Passivation window and fastest wall-preserving cycle in time-multiplexed silicon etching

Student: A deposition step covers the trench with polymer and an etch step takes it off again. I want the floor to go down and the wall to stay. Why can't I just lengthen the etch step until the rate suits me?

Lecturer: Because the same etch step consumes the film that protects the wall. Let us fix the premises and see how far the lengthening can go.

Premise 1. A cycle is a deposition step of duration t_d followed by an etch step of duration t_e, both positive. The next cycle follows without a pause.

Premise 2. In the deposition step, film grows at the net rate D_f on the floor and D_w on the wall. No silicon is etched.

Premise 3. In the etch step, film is removed at the rate R_f on the floor and R_w on the wall. Silicon under film is not etched. Bare silicon on the floor is etched downward at the rate E.

Premise 4. All these rates are positive and constant over the cycles considered, and D_w and R_w are the same at every height of the wall considered. Floor and wall are treated as separate uniform surfaces, without a model of the corner between them.

Now define two pure numbers:

ρ_f = D_f / R_f
ρ_w = D_w / R_w

Each is a deposition rate divided by a removal rate, both measured as film thickness per time.

Student: When the floor goes down, it uncovers a new strip of wall. That strip has no film at all. Isn't your wall attacked in every cycle, whatever you do?

Lecturer: That calls for a definition. "Wall attack" here means that an etch step acts on bare silicon of a wall surface that was already present when the deposition step of the same cycle began. A strip uncovered during an etch step therefore counts from the next deposition step onward. Sideways loss from the strip during the step that uncovers it lies outside this definition, and the result makes no statement about it.

Student: Fine. Start with the floor.

Lecturer: Let the floor be bare when a cycle begins. The deposition step leaves a film of thickness D_f t_d. The etch step removes it at the rate R_f, so clearing takes

t_c = D_f t_d / R_f = ρ_f t_d.

If t_e ≤ t_c, the step ends before any bare silicon has been etched. If t_e > t_c, silicon is etched for the remaining time t_e − ρ_f t_d. The floor descends in that cycle by

Δz = E (t_e − ρ_f t_d).

The floor is then bare at the end, so the next cycle begins as this one did.

Student: You assumed a bare floor at the start. Suppose there is leftover film. Could a cycle with t_e < ρ_f t_d still get through after enough repetitions?

Lecturer: Follow the film from cycle to cycle. Let g be its thickness at the start of a cycle. As long as film remains throughout the etch step, the thickness changes over the cycle by

D_f t_d − R_f t_e = R_f t_d (ρ_f − t_e/t_d).

For t_e/t_d < ρ_f this is positive, and the film thickens with every cycle. For t_e/t_d = ρ_f it is zero, and the film returns to its starting thickness. In both cases no silicon is etched, however often the cycle is repeated.

For t_e/t_d > ρ_f the change is negative and has the same size in each cycle. A finite initial film is therefore used up after a finite number of cycles, and from then on the floor is bare at the start of each cycle. So repeated floor etching requires

t_e/t_d > ρ_f,

and this condition is also sufficient.

Student: Now the wall. I suppose you repeat the argument with ρ_w.

Lecturer: Yes, with the opposite aim. Take a part of the wall that is bare when the deposition step begins. It receives a film of thickness D_w t_d, which survives in the etch step for the time

D_w t_d / R_w = ρ_w t_d.

There is no attack in this cycle exactly when the etch step is no longer than that:

t_e ≤ ρ_w t_d, or t_e/t_d ≤ ρ_w.

Student: Why is equality allowed here, but not for the floor?

Lecturer: At equality the film vanishes at the instant the step ends. The time for which bare silicon is etched is zero. On the wall, zero exposure is what we want. On the floor, zero exposure means zero depth, so there the inequality must be strict.

Student: I see a loophole. Suppose the wall has collected a thick film over earlier cycles. Then I can afford t_e > ρ_w t_d, because I am living on savings.

Lecturer: The old part of the wall has savings. The newest strip has none. Every cycle that etches the floor uncovers a strip of wall, and this strip is bare when the next deposition step begins. If the cycle is repeated with t_e > ρ_w t_d, the film on that strip is gone before the next etch step ends, and the strip is attacked. The condition is therefore necessary for a repeated cycle that etches the floor.

Student: And is it sufficient for the old parts? They go through many cycles, not one.

Lecturer: After n cycles, a part that began bare carries the film thickness

n (D_w t_d − R_w t_e) = n R_w t_d (ρ_w − t_e/t_d).

This is not negative when t_e/t_d ≤ ρ_w. Each cycle thus begins with at least as much film as the first one did, and the wall is covered until the end of each etch step. Any film present at the outset adds to the protection. The condition is sufficient as well.

Putting floor and wall together gives the passivation window:

ρ_f < t_e/t_d ≤ ρ_w.

It contains a cycle exactly when ρ_f < ρ_w. If ρ_f ≥ ρ_w, no choice of the two times etches the floor and spares the wall.

Student: Then I would pick the middle of the window. Near the lower edge I barely etch, and near the upper edge I spend too long on each cycle. The best average rate must lie between.

Lecturer: Let us calculate it. Write x = t_e/t_d. The average rate A is the depth per cycle divided by the full cycle time, deposition included:

A = E (t_e − ρ_f t_d) / (t_d + t_e).

Divide numerator and denominator by t_d:

A(x) = E (x − ρ_f) / (1 + x).

Now compare two cycles in the window with x₁ < x₂. Over a common denominator,

A(x₂) − A(x₁) = E [(x₂ − ρ_f)(1 + x₁) − (x₁ − ρ_f)(1 + x₂)] / [(1 + x₁)(1 + x₂)].

Multiply out the bracket in the numerator:

x₂ + x₁x₂ − ρ_f − ρ_f x₁ − x₁ − x₁x₂ + ρ_f + ρ_f x₂.

The products x₁x₂ cancel, and so do the two single terms ρ_f. What remains is

(x₂ − x₁) + ρ_f (x₂ − x₁) = (1 + ρ_f)(x₂ − x₁).

Hence

A(x₂) − A(x₁) = E (1 + ρ_f)(x₂ − x₁) / [(1 + x₁)(1 + x₂)] > 0.

The larger ratio gives the larger average rate. There is no maximum in the middle.

Student: But the cycle does get longer. Where did my objection go wrong?

Lecturer: At fixed t_d, the time you add to the etch step comes after the floor has been cleared. All of it etches silicon, at the full rate E. The average so far is below E, because it includes the deposition and clearing times. Adding time at a rate above the average raises the average. You can see the same thing by rewriting the formula:

A(x) = E [1 − (1 + ρ_f)/(1 + x)].

The subtracted fraction is the share of the cycle spent on deposition and clearing, and it shrinks as x grows.

Student: So I go to the upper edge.

Lecturer: Yes. The upper edge belongs to the window, so the maximum is attained there, and since A increases strictly it is attained nowhere else in the window:

t_e/t_d = ρ_w,

A_max = E (ρ_w − ρ_f) / (1 + ρ_w).

As a check, divide such a cycle into its three parts. Deposition takes the fraction 1/(1 + ρ_w) of the time, clearing the floor takes ρ_f/(1 + ρ_w), and etching silicon takes (ρ_w − ρ_f)/(1 + ρ_w). The three fractions add up to 1, and the last one multiplied by E is A_max.

Student: You have fixed a ratio, not a time. Is a short cycle faster than a long one?

Lecturer: Not under these premises. If both times are multiplied by the same factor, the depth per cycle and the cycle time grow by that factor, and their quotient stays the same. The choice of t_d sets the depth per cycle, which at the upper edge is E (ρ_w − ρ_f) t_d. It does not set the average rate.

Student: One more attempt. You compared identical cycles. What if I alternate a generous deposition with a long etch, then something else, and beat your maximum with an irregular schedule?

Lecturer: Take any finite sequence of cycles, with times that may differ from one to the next. Let the floor be bare at the beginning and at the end, and let some part of the wall be bare at the beginning. Write T_d for the total deposition time, T_e for the total etch time and X = T_e/T_d.

On the floor, film of total thickness D_f T_d has been laid down, and all of it has been removed. That took the time D_f T_d/R_f = ρ_f T_d. The rest of the etch time acted on bare silicon, so the total depth is E (T_e − ρ_f T_d). Dividing by T_d + T_e gives the average rate

E (X − ρ_f) / (1 + X).

On the part of the wall that began bare, film of total thickness D_w T_d has been laid down. If there was no attack, film was being removed during the whole of T_e, which makes R_w T_e in total. No more can be removed than was laid down, so R_w T_e ≤ D_w T_d, or X ≤ ρ_w.

This is the same increasing function with the same upper limit. The irregular schedule cannot exceed A_max.

Student: Then tell me what happens deep in the trench. I have been told that fewer ions reach the floor there. How does that enter?

Lecturer: Through ρ_f. Add a premise for this purpose: film removal on the floor is proportional to the ion flux Γ arriving there, R_f = kΓ with constant k, while D_f does not change. Then

ρ_f = D_f / (kΓ),

and a smaller flux means a larger ρ_f. The lower edge of the window moves up. If ρ_w stays the same, the upper edge does not move, and neither does the best ratio t_e/t_d = ρ_w.

Student: So the best recipe stays the same, but the rate does not?

Lecturer: Right. With E and ρ_w held fixed, A_max falls linearly with ρ_f, by E/(1 + ρ_w) for each unit of ρ_f. It reaches zero at ρ_f = ρ_w, where the window closes. If the flux falls to a fraction s of its present value, ρ_f becomes ρ_f/s. The window therefore closes at

s = ρ_f/ρ_w,

where ρ_f on the right is the present value.

Student: Give me numbers for a deep floor.

Lecturer: Take a model trench in which the reduced ion flux has raised ρ_f to 2. For the wall I assume ρ_w = 5, and for bare silicon on this deep floor I assume E = 100 nm/s. We choose a deposition step of 3 s. The results belong to this model trench.

The window is 2 < t_e/t_d ≤ 5. The fastest cycle in it has

t_e = ρ_w t_d = 15 s.

Of this etch step, clearing the floor takes ρ_f t_d = 6 s, which leaves 9 s for silicon. The floor descends by 900 nm in a full cycle of 18 s. The average rate is

A_max = E (ρ_w − ρ_f)/(1 + ρ_w) = 50 nm/s.

Student: And if I play safe, or if I get greedy?

Lecturer: Keep the deposition step and shorten the etch step to 12 s. The wall stays covered, and the average rate drops to 40 nm/s. Now lengthen the etch step to 18 s instead. The average rate rises to 57.1 nm/s, but a strip of wall that was bare before the deposition step loses its film after 15 s and is attacked for the last 3 s. That cycle is faster and lies outside the window.

The average rate stays at zero up to the lower edge of the window, climbs all the way to the upper edge, and goes on climbing beyond it, where the wall is attacked. The curve shows A against t_e/t_d for repeated cycles on this deep floor, with ρ_f = 2, ρ_w = 5 and E = 100 nm/s held fixed.

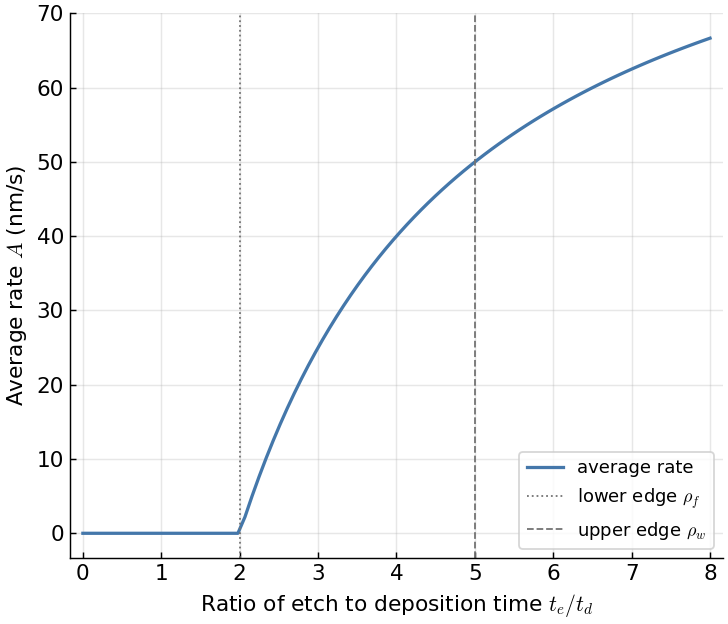

Student: How much more ion flux can this floor lose before nothing works?

Lecturer: With ρ_w unchanged, the window closes when the flux has fallen to ρ_f/ρ_w = 0.400 of its present value. At that point, the etch time needed to clear the floor equals the time for which the wall film lasts.